# Linear range of a split photodiode under unequal illumination

**Student:** Two halves of capacity $Q_s$ hold $2Q_s$. Why should their summed signal bend earlier?

**Lecturer:** Because one half fills first. Let the initially empty halves receive fixed fractions $(1\pm a)/2$ of the photocharge $Q$, with $0\le a\le1$. Take charge as continuous and noiseless, and the capacities as sharp. A fixed fraction $\eta$ of the bright half's excess spills into the dim half until that fills; the rest drains away. The signal $S$ is the total stored charge.

**Student:** That makes four parameters.

**Lecturer:** Dimensional analysis removes one: $s=S/(2Q_s)$ depends on $x=Q/(2Q_s)$, $a$ and $\eta$, so every charge threshold scales with $Q_s$. The bright half fills at

$$x_1=\frac1{1+a}.$$

The dim half then holds $(1-a)x+\eta[(1+a)x-1]$ in units of $Q_s$, and fills at

$$x_2=\frac1{1-b},\qquad b=a\,\frac{1-\eta}{1+\eta}.$$

Adding the halves gives

$$s=\begin{cases}x,&x\le x_1,\\ x-\tfrac12(1-\eta)[(1+a)x-1],&x_1\le x\le x_2,\\ 1,&x\ge x_2.\end{cases}$$

The small- and large-exposure branches have no correction terms. With draining ($\eta=0$), linearity ends at $Q=2Q_s/(1+a)$. With complete spilling ($\eta=1$), the middle branch is also $s=x$, and linearity lasts to $2Q_s$.

**Student:** Surely a slight imbalance cancels in the sum?

**Lecturer:** Below $x_1$ it does, but the threshold itself moves at first order. Expanding $x_1$ and $x_2$ gives, with quadratic remainders:

| Regime | Expansion |
|---|---|
| $a\to0$ | $x_1\simeq1-a$ and $x_2\simeq1+a(1-\eta)/(1+\eta)$ |
| $a\to1$ | $x_1\simeq\frac12+\frac14(1-a)$ |
| $\eta\to0$, fixed $a<1$ | $x_2\simeq1/(1-a)-2a\eta/(1-a)^2$ |
| $\eta\to1$ | $x_2\simeq1+\frac12a(1-\eta)$ |

**Student:** Your third row diverges as $a\to1$.

**Lecturer:** With neither light nor spill, the dim half stays empty. Near that corner, $1/x_2\simeq(1-a)+2\eta$. The dim half fills at the rate $(1-a)+\eta(1+a)$ per unit $x$, so spill overtakes direct light at $\eta_*=(1-a)/(1+a)$.

**Student:** I still object. For $a>0$, the slightest drain makes the linear limit jump from $1$ to $x_1$.

**Lecturer:** Then allow a relative deficit $1-s/x$ up to $\varepsilon$, with $0<\varepsilon<1$. On the middle branch the deficit is $\frac12(1-\eta)(1+a-1/x)$, rising from zero to $b$; afterwards it is $1-1/x$. It reaches $\varepsilon$ at

$$x_\varepsilon=\begin{cases}\left[1+a-\dfrac{2\varepsilon}{1-\eta}\right]^{-1},&\varepsilon\le b,\\ (1-\varepsilon)^{-1},&\varepsilon\ge b.\end{cases}$$

This limit is continuous in $\eta$. For small $\varepsilon$ at fixed $b>0$, it is $x_1+2\varepsilon x_1^2/(1-\eta)+O(\varepsilon^2)$. The crossover $b=\varepsilon$ lies, for $a>\varepsilon$, at

$$\eta_c=\frac{a-\varepsilon}{a+\varepsilon}.$$

Above $\eta_c$, or whenever $a\le\varepsilon$, imbalance costs no range at this tolerance.

**Student:** And at a strongly defocused edge?

**Lecturer:** Take $a$ = 0.6, with an assumed capacity of 5000 electrons, an assumed tolerance of 1% and the assumed spill fractions below. The model gives these photocharges, in electrons:

| $\eta$ | Linear up to | Within tolerance up to | Both halves full at |
|---|---|---|---|
| 0 | 6250 | 6329 | 25000 |
| 0.5 | 6250 | 6410 | 12500 |
| 0.9 | 6250 | 7143 | 10326 |
| 1 | 10000 | 10101 | 10000 |

Complete spilling extends the linear range by the factor $1+a$ = 1.6. The crossovers are $\eta_*$ = 0.25 and $\eta_c$ = 0.967. Even $\eta$ = 0.9 recovers less than half of the within-tolerance range lost by draining.

Most of the lost range returns only as $\eta$ nears $\eta_c$, beyond which the limit stays flat at $2Q_s/(1-\varepsilon)$. The curves show the within-tolerance limit $2Q_s x_\varepsilon$ against $\eta$ for $a$ = 0.6 and $Q_s$ = 5000 electrons, at tolerances of 5%, 1% and 0.2%. The tighter the tolerance, the longer the limit stays near the 6250 electrons at which the bright half fills, and the more its rise resembles the jump you objected to.

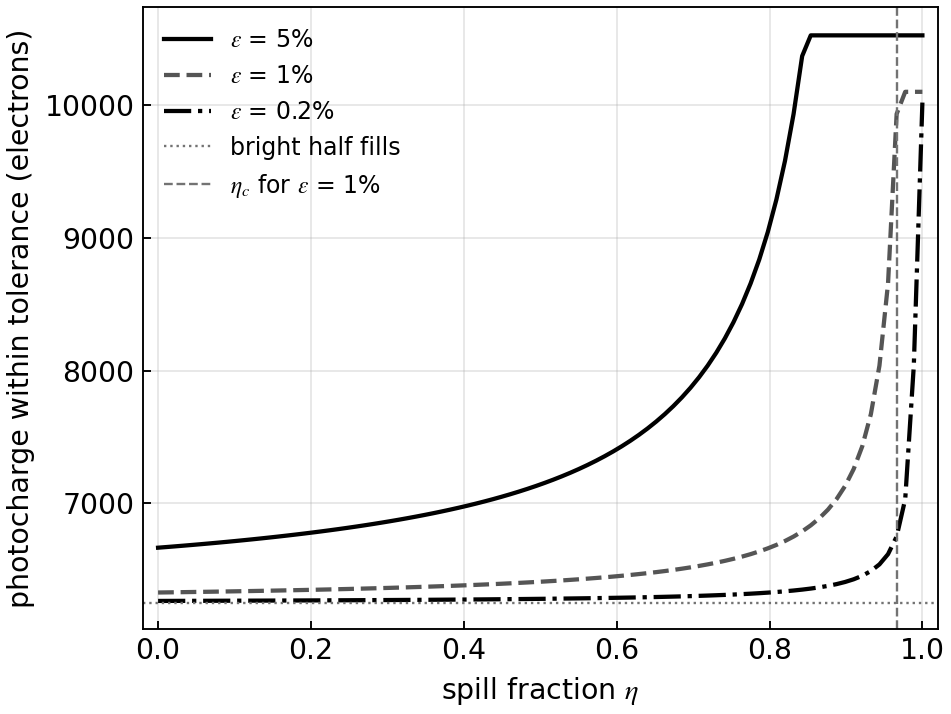

